# Large particles in a filtered slurry loop: limits and scaling

**Problem.** Colloidal silica slurry for copper polishing circulates from a tank through a pump, then a depth filter, and back. Find the tank concentration $C(t)$ of particles above a fixed scratching size, its limits and its crossovers.

**Premises.** The loop is closed, with flow $Q$. The well-mixed tank holds the whole volume $V$ and starts at $C_0$. Each pass through the pump adds $g$ particles per volume; the filter retains a fraction $e$, with $0<e<1$. Both $g$ and $e$ are independent of time, concentration and flow. There are no other sources or sinks.

## (a) Balance and dimensions

The filter returns $(1-e)(C+g)$, so

$$V\frac{dC}{dt}=Q\,[(1-e)(C+g)-C].$$

With particle count, length and time as dimensions, the seven quantities form four groups: $x=C/g$, $x_0=C_0/g$, $s=Qt/V$ and $e$. Then $dx/ds=1-e-ex$, which integrates to

$$C=C_\infty+(C_0-C_\infty)\exp(-t/\tau),$$

$$\boxed{C_\infty=\frac{(1-e)g}{e},\qquad \tau=\frac{V}{eQ}}$$

## (b) Time, volume and flow

These enter through $es=t/\tau$. For $es\ll1$ (early times, large tank, slow flow), expanding the exponential gives

$$x=x_0+(1-e-ex_0)\,s\left(1-\frac{es}{2}+\dots\right).$$

For $es\gg1$, $C$ approaches $C_\infty$, with correction $(C_0-C_\infty)\exp(-es)$. The crossover lies at $t\sim\tau$, after $1/e$ turnovers.

## (c) Generation

Define $g_c=eC_0/(1-e)$. Then

$$\frac{C}{C_0}=\exp(-t/\tau)+\frac{g}{g_c}\,[1-\exp(-t/\tau)].$$

The count falls for $g<g_c$ and rises for $g>g_c$. The first term counts initial particles, the second pump-made ones. They are equal at

$$t_*=\tau\ln(1+g_c/g).$$

Expanding the logarithm:

- Weak generation, $g\ll g_c$: $t_*/\tau=\ln(g_c/g)+g/g_c+\dots$
- Strong generation, $g\gg g_c$: $t_*/\tau=g_c/g-\tfrac12(g_c/g)^2+\dots$

## (d) Filter depth

Let each layer $dz$ capture a fraction $\lambda\,dz$ of the particles reaching it. Over a depth $L$, $1-e=\exp(-\Lambda)$ with $\Lambda=\lambda L$, so

$$\frac{C_\infty}{g}=\frac{1}{\exp\Lambda-1},\qquad \frac{Q\tau}{V}=1+\frac{C_\infty}{g}.$$

A Taylor expansion for small $\Lambda$ and a geometric series for large $\Lambda$ give:

| Filter | $C_\infty/g$ | $Q\tau/V$ |
|---|---|---|
| Loose, $\Lambda\ll1$ | $1/\Lambda-\tfrac12+\dots$ | $1/\Lambda+\tfrac12+\dots$ |
| Tight, $\Lambda\gg1$ | $\exp(-\Lambda)+\exp(-2\Lambda)+\dots$ | $1+\exp(-\Lambda)+\dots$ |

The crossover is $\Lambda=\ln2$, or $e=1/2$, where $C_\infty=g$: recirculated and fresh particles reach the filter in equal numbers.

Although $C_\infty$ diverges as $e\to0$, the count at fixed $s$ stays finite:

$$x=x_0+s-e\left[(x_0+1)s+\tfrac12s^2\right]+O(e^2).$$

Without a filter it grows linearly.

## (e) Numbers

Assume a model loop with $V$ = 0.2 m³, $Q$ = 400 cm³/s, $g$ = 1000 cm⁻³, $C_0$ = 10000 cm⁻³, $\lambda$ = 10 cm⁻¹ and $L$ = 0.5 cm.

Then $\Lambda$ = 5 and $e$ = 0.9933, giving

- $C_\infty$ = 6.78 cm⁻³;
- $\tau$ = 503 s, against $V/Q$ = 500 s;
- $g_c$ = 1.47 × 10⁶ cm⁻³ and $t_*$ = 3670 s.

The model lies in the tight-filter, weak-generation regime. The leading terms $g\exp(-\Lambda)$ and $V/Q$ both fall short by the fraction $\exp(-\Lambda)$, here 0.67%.

Doubling $L$ divides $C_\infty$ by $1+\exp\Lambda$ = 149, but shortens $\tau$ by just 0.67%. Doubling $Q$ halves $\tau$ and leaves $C_\infty$ unchanged. For a tight filter, depth therefore controls the steady count, and turnover controls the recovery time.

The plot below shows the steady count $C_\infty/g$ and the recovery time $Q\tau/V$, which depend on $\Lambda$ alone, with the limiting forms $1/\Lambda$ and $\exp(-\Lambda)$. For a loose filter both follow $1/\Lambda$; beyond the crossover at $\Lambda=\ln2$, the count approaches $\exp(-\Lambda)$ while $\tau$ levels off at one turnover, $V/Q$. The model loop, at $\Lambda$ = 5, lies where added depth still lowers the count steeply but barely shortens the recovery.

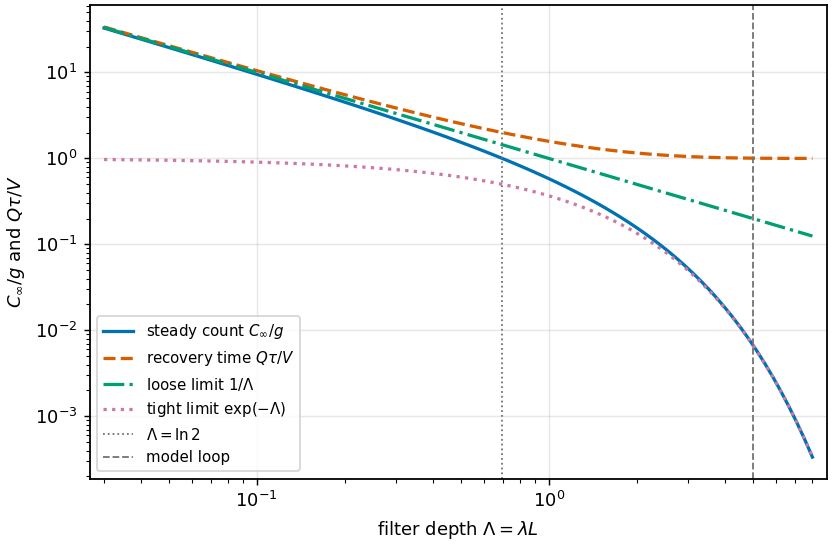

